# Critical dose for diffusion-induced misfit dislocations

## Premises and energy balance

I take a half-space of isotropic elastic material with depth $z$ measured from its free surface. Phosphorus has a density $C(z)$ that depends on depth alone, and each atom per unit volume adds a stress-free linear strain $\beta$, so the local strain is $\beta C$. The thick substrate holds the total in-plane strain at zero. One straight edge dislocation lies at depth $z$, parallel to the surface, with its Burgers vector of length $b$ in the surface plane and normal to the line. Its sign is the one that relieves the stress.

**Work released.** The in-plane elastic strain is $-\beta C$. With no normal stress on the surface, the in-plane stress is

$$\sigma=-\frac{2\mu(1+\nu)}{1-\nu}\,\beta C .$$

I create the dislocation by a cut from the surface down to $z$, whose faces move apart or together by $b$. Per unit length, the stress releases

$$\frac{2\mu(1+\nu)}{1-\nu}\,|\beta|\,b\,Q(z),\qquad Q(z)=\int_0^z C\,dz' .$$

The dose above the line thus enters through the length of the cut.

**Line energy.** An opposite image dislocation at height $z$ above the surface cancels the shear traction. It leaves a normal traction, with $D=\mu b/[2\pi(1-\nu)]$ and $x$ along the Burgers vector,

$$2Dz\,\frac{z^2-x^2}{(z^2+x^2)^2}=2Dz\int_0^\infty k\,e^{-kz}\cos kx\,dk .$$

A surface pressure component $a\cos kx$ produces the in-plane stress $a(1-kz')e^{-kz'}\cos kx$ at depth $z'$. Removing the leftover traction therefore adds, at the dislocation itself,

$$-2Dz\int_0^\infty k(1-kz)e^{-2kz}\,dk=0 .$$

The image alone sets the force. At separation $2z$ it attracts the line with $bD/(2z)=\mu b^2/[4\pi(1-\nu)z]$. Integrating over depth gives

$$W=K\ln\frac{Az}{b},\qquad K=\frac{\mu b^2}{4\pi(1-\nu)} .$$

The integration constant, which holds the core energy, is written as the core factor $A$. I use this law for $z\ge b$ and take $A>e$.

**Threshold.** The energy change is

$$\Delta W=K\ln\frac{Az}{b}-\frac{2\mu(1+\nu)}{1-\nu}|\beta|\,b\,Q(z).$$

It is negative, and the dislocation is favoured, when $Q(z)$ exceeds

$$Q_c(z)=Q_*\,\Lambda,\qquad Q_*=\frac{b}{8\pi(1+\nu)|\beta|},\qquad \Lambda=\ln\frac{Az}{b}.$$

## What dimensional analysis fixes

I count atoms as a unit of their own. The inputs with units are $\mu$, $b$, $z$, $|\beta|$ and $Q$. Force appears in $\mu$ alone, so $\mu$ cannot enter a threshold dose. The atom count cancels in the product $|\beta|Q$, which is a length: the in-plane strain summed over depth. Two groups remain besides $\nu$ and $A$:

$$\frac{|\beta|Q_c}{b}=f\!\left(\frac zb,\nu,A\right).$$

The energy balance supplies $f=\ln(Az/b)/[8\pi(1+\nu)]$. The threshold compares a summed misfit length with a Burgers vector.

## Regimes, one parameter at a time

**Dose.** At fixed depth,

$$\Delta W=K\Lambda\left(1-\frac{Q}{Q_c}\right).$$

For $Q\ll Q_c$ the line energy $K\Lambda$ leads and the correction is linear in $Q$. For $Q\gg Q_c$ the released work leads and the line energy is the constant correction. The crossover is $Q=Q_c$.

**Depth.** Near the shallow end I set $z=b(1+\delta)$ and find

$$Q_c=Q_*\left(\ln A+\delta-\tfrac12\delta^2+\dots\right).$$

For deep lines I split the logarithm:

$$Q_c=Q_*\ln\frac zb\left[1+\frac{\ln A}{\ln(z/b)}\right].$$

The core and depth terms are equal at $z=Ab$. Multiplying the depth by $\lambda$ adds $Q_*\ln\lambda$ to the threshold.

**Core factor.** The same split serves at fixed $z$. For $A\ll z/b$ the depth term leads; for $A\gg z/b$ the core term $Q_*\ln A$ leads, with relative correction $\ln(z/b)/\ln A$. The crossover is $A=z/b$.

**Burgers vector.** Replacing $b$ by $\lambda b$ multiplies the threshold by $\lambda(1-\ln\lambda/\Lambda)$. For small $b$ this is a linear law with a logarithmic correction. At the other end, $b=z(1-\delta)$ gives

$$Q_c=\frac{z}{8\pi(1+\nu)|\beta|}\left[\ln A-(\ln A-1)\delta+\dots\right].$$

The local exponent is $1-1/\Lambda$. For $A<e^2$ it passes one half at $\Lambda=2$, which is my marker between the two ends.

**Misfit coefficient.** $Q_c\propto1/|\beta|$ holds within linear elasticity with no further correction. At a fixed dose, the crossover from unfavoured to favoured lies at $|\beta|=b\Lambda/[8\pi(1+\nu)Q]$.

**Poisson ratio.** The factor $1/(1+\nu)$ has the expansions

$$1-\nu\quad(\nu\to0),\qquad \tfrac23\left[1+\tfrac23\left(\tfrac12-\nu\right)\right]\quad(\nu\to\tfrac12).$$

Both are tangents to the same convex curve, so both lie below it. They meet at $\nu=1/5$, where their errors are equal.

## Dose against surface density

**Box profile.** Let $C=C_s$ down to depth $d$ and zero below. Inside the box, a line at $z$ needs $C_s>Q_*\ln(Az/b)/z$. This bound falls with $z$, because $\ln(Az/b)\ge\ln A>1$. Below the box the dose is constant while $Q_c$ rises. The most favourable depth is therefore $z=d$, and the critical surface density is $Q_c(d)/d$.

**Drive-in profile.** For a Gaussian of length $\ell$ and total dose $Q_T$, I write $u=z/\ell$ and

$$C=\frac{2Q_T}{\sqrt\pi\,\ell}e^{-u^2},\qquad Q(z)=Q_T\,\mathrm{erf}\,u .$$

The required total dose is the minimum over $u$ of $Q_*(\Lambda_\ell+\ln u)/\mathrm{erf}\,u$, with $\Lambda_\ell=\ln(A\ell/b)$. Setting the derivative to zero gives

$$p(u)\equiv\frac{\sqrt\pi\,e^{u^2}\mathrm{erf}\,u}{2u}=\Lambda_\ell+\ln u .$$

The power series of $p$ has positive coefficients, so $p-\ln u$ is convex and there are at most two roots. For $\ell\gg b$, $p(b/\ell)\to1<\ln A$, so the shallowest allowed line, $z=b$, lies between two roots, and the larger one, $u_*$, is the minimum. Inserting the condition gives

$$Q_{T,c}=Q_*\frac{\sqrt\pi\,e^{u_*^2}}{2u_*}.$$

For large $\Lambda_\ell$, $u_*$ grows and $\sqrt\pi\,u\,e^{u^2}\mathrm{erfc}\,u\to1$, so

$$\frac{Q_{T,c}}{Q_*}\simeq\Lambda_\ell+\ln u_*+\frac{1}{2u_*^2}.$$

The last two terms are the price of a tail: the line sits deeper, and some dose still lies below it.

## A ceiling on concentration

Suppose solid solubility caps the density at $C_m$. A box filled to the cap reaches the threshold at depth $d_c$, where $C_md_c=Q_c(d_c)$. With $y=\ln(Ad_c/b)$ and $\kappa=bC_m/(AQ_*)$,

$$y\,e^{-y}=\kappa,\qquad d_c=\frac{Q_*y}{C_m},$$

and I take the root with $y>1$.

- **Low cap.** With $G=\ln(1/\kappa)$, the equation reads $y=G+\ln y$. Iteration gives $y=G+\ln G+\ln G/G+\dots$, so $d_c$ scales as $1/C_m$ times a logarithm.
- **High cap.** The depth $d_c$ reaches $b$, the end of my premises, at $C_b=Q_*\ln A/b$. For $C_m=C_b(1-\eta)$, the first correction is $d_c=b[1+\eta\ln A/(\ln A-1)]$.
- **Crossover for a layer of depth $d$.** It becomes favourable to dislocate at $C_m=Q_c(d)/d$.

## Clusters and the active dose

Now let a depth-independent fraction $a$ of the atoms be active with coefficient $\beta$, and let clustered atoms carry $r\beta$ with $0<r<1$. The strain adds, so the threshold for the total dose is

$$Q_{\rm tot,c}=\frac{Q_c}{a+r(1-a)} .$$

For weak clustering this is $Q_c[1+(1-r)(1-a)]$. For strong clustering it is $(Q_c/r)[1-(1-r)a/r]$. The two populations strain the layer equally at $a=r/(1+r)$. The active dose at threshold is $aQ_{\rm tot,c}$.

## Numbers for a phosphorus layer in silicon

The layer depth is 500 nm. The elastic constants are compiled values (Oses 2018): $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. For the isotropic replacement I use the Voigt averages

$$\mu=\frac{C_{11}-C_{12}+3C_{44}}5,\quad B=\frac{C_{11}+2C_{12}}3,\quad \nu=\frac{3B-2\mu}{2(3B+\mu)},$$

which give $\mu=$ 68.0 GPa and $\nu=$ 0.218.

The remaining parameters are assumed: $b=$ 0.4 nm, $A=$ 4, $|\beta|=$ 10⁻²⁴ cm³ with $\beta$ negative, a cap $C_m=$ 3 × 10²⁰ cm⁻³, an active fraction $a=$ 0.8 and a cluster ratio $r=$ 0.5. The cap and cluster examples are separate. The results below belong to this model.

| Quantity | Value |
|---|---|
| Dose scale $Q_*$ | 1.31 × 10¹⁵ cm⁻² |
| Logarithm $\Lambda$ at the layer edge | 8.52 |
| Critical dose $Q_c$, box | 1.11 × 10¹⁶ cm⁻² |
| Critical surface density, box | 2.23 × 10²⁰ cm⁻³ |
| Core-to-depth crossover $Ab$ | 1.60 nm |
| Critical total dose, Gaussian with $\ell=d$ | 1.20 × 10¹⁶ cm⁻² |
| Most favourable line depth, Gaussian | 846 nm |
| Critical surface density, Gaussian | 2.71 × 10²⁰ cm⁻³ |
| Critical depth $d_c$ at the cap | 356 nm |
| Critical total dose with clusters, box | 1.24 × 10¹⁶ cm⁻² |
| Active part of that dose | 9.90 × 10¹⁵ cm⁻² |

At the layer edge the local exponents of $Q_c$ are 0.117 in depth, 0.117 in $A$, 0.883 in $b$ and $-1$ in $|\beta|$. Doubling the depth adds 9.06 × 10¹⁴ cm⁻² to the threshold.

The box filled to the cap is deeper than $d_c$, so a dislocation at its edge is favoured. The energy change there is −20.5 eV per nanometre of line.

The two profiles show why surface density alone does not decide. The Gaussian needs a higher surface density than the box. For any value between the two thresholds, the box favours a dislocation and the Gaussian does not, although both have the same surface density and the same length scale. What decides is the dose above the line, compared with $Q_c$ at that line's depth.

At the same surface density, which profile puts enough dose above a line to favour a dislocation? The plot compares $Q(z)$ with $Q_c(z)$ for $d=\ell=$ 500 nm and a surface density of 2.47 × 10²⁰ cm⁻³, midway between the two thresholds, with $b$, $A$, $\beta$ and $\nu$ as above. The box exceeds the threshold over a range of depths that includes its edge, while the Gaussian stays below it at every depth shown.

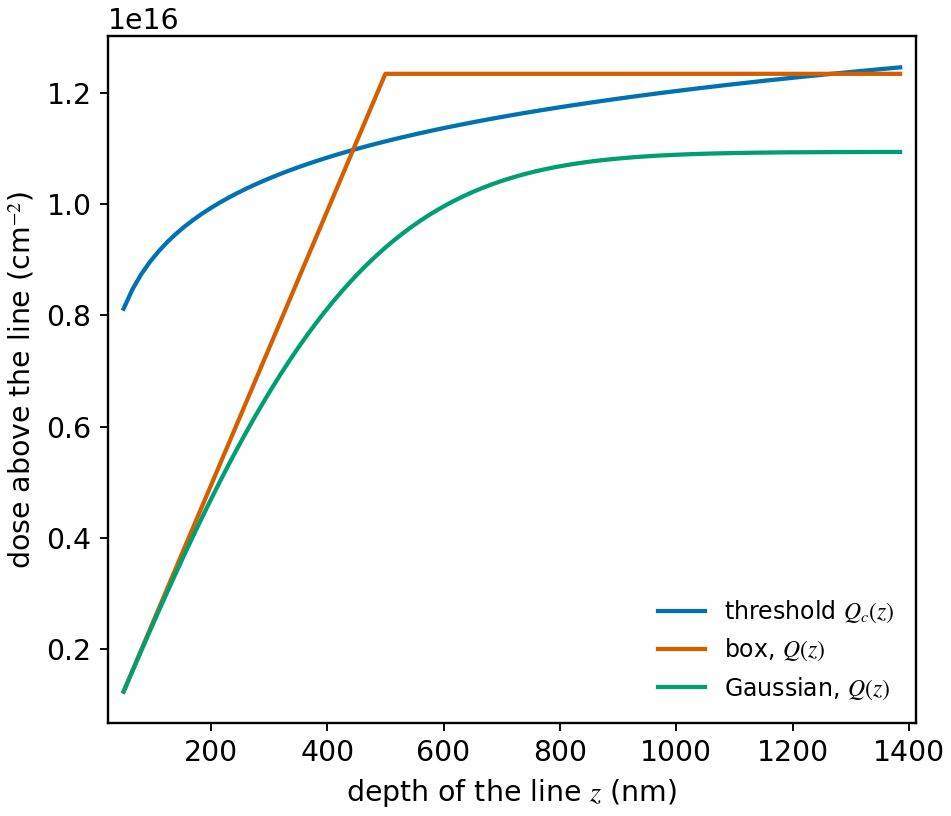

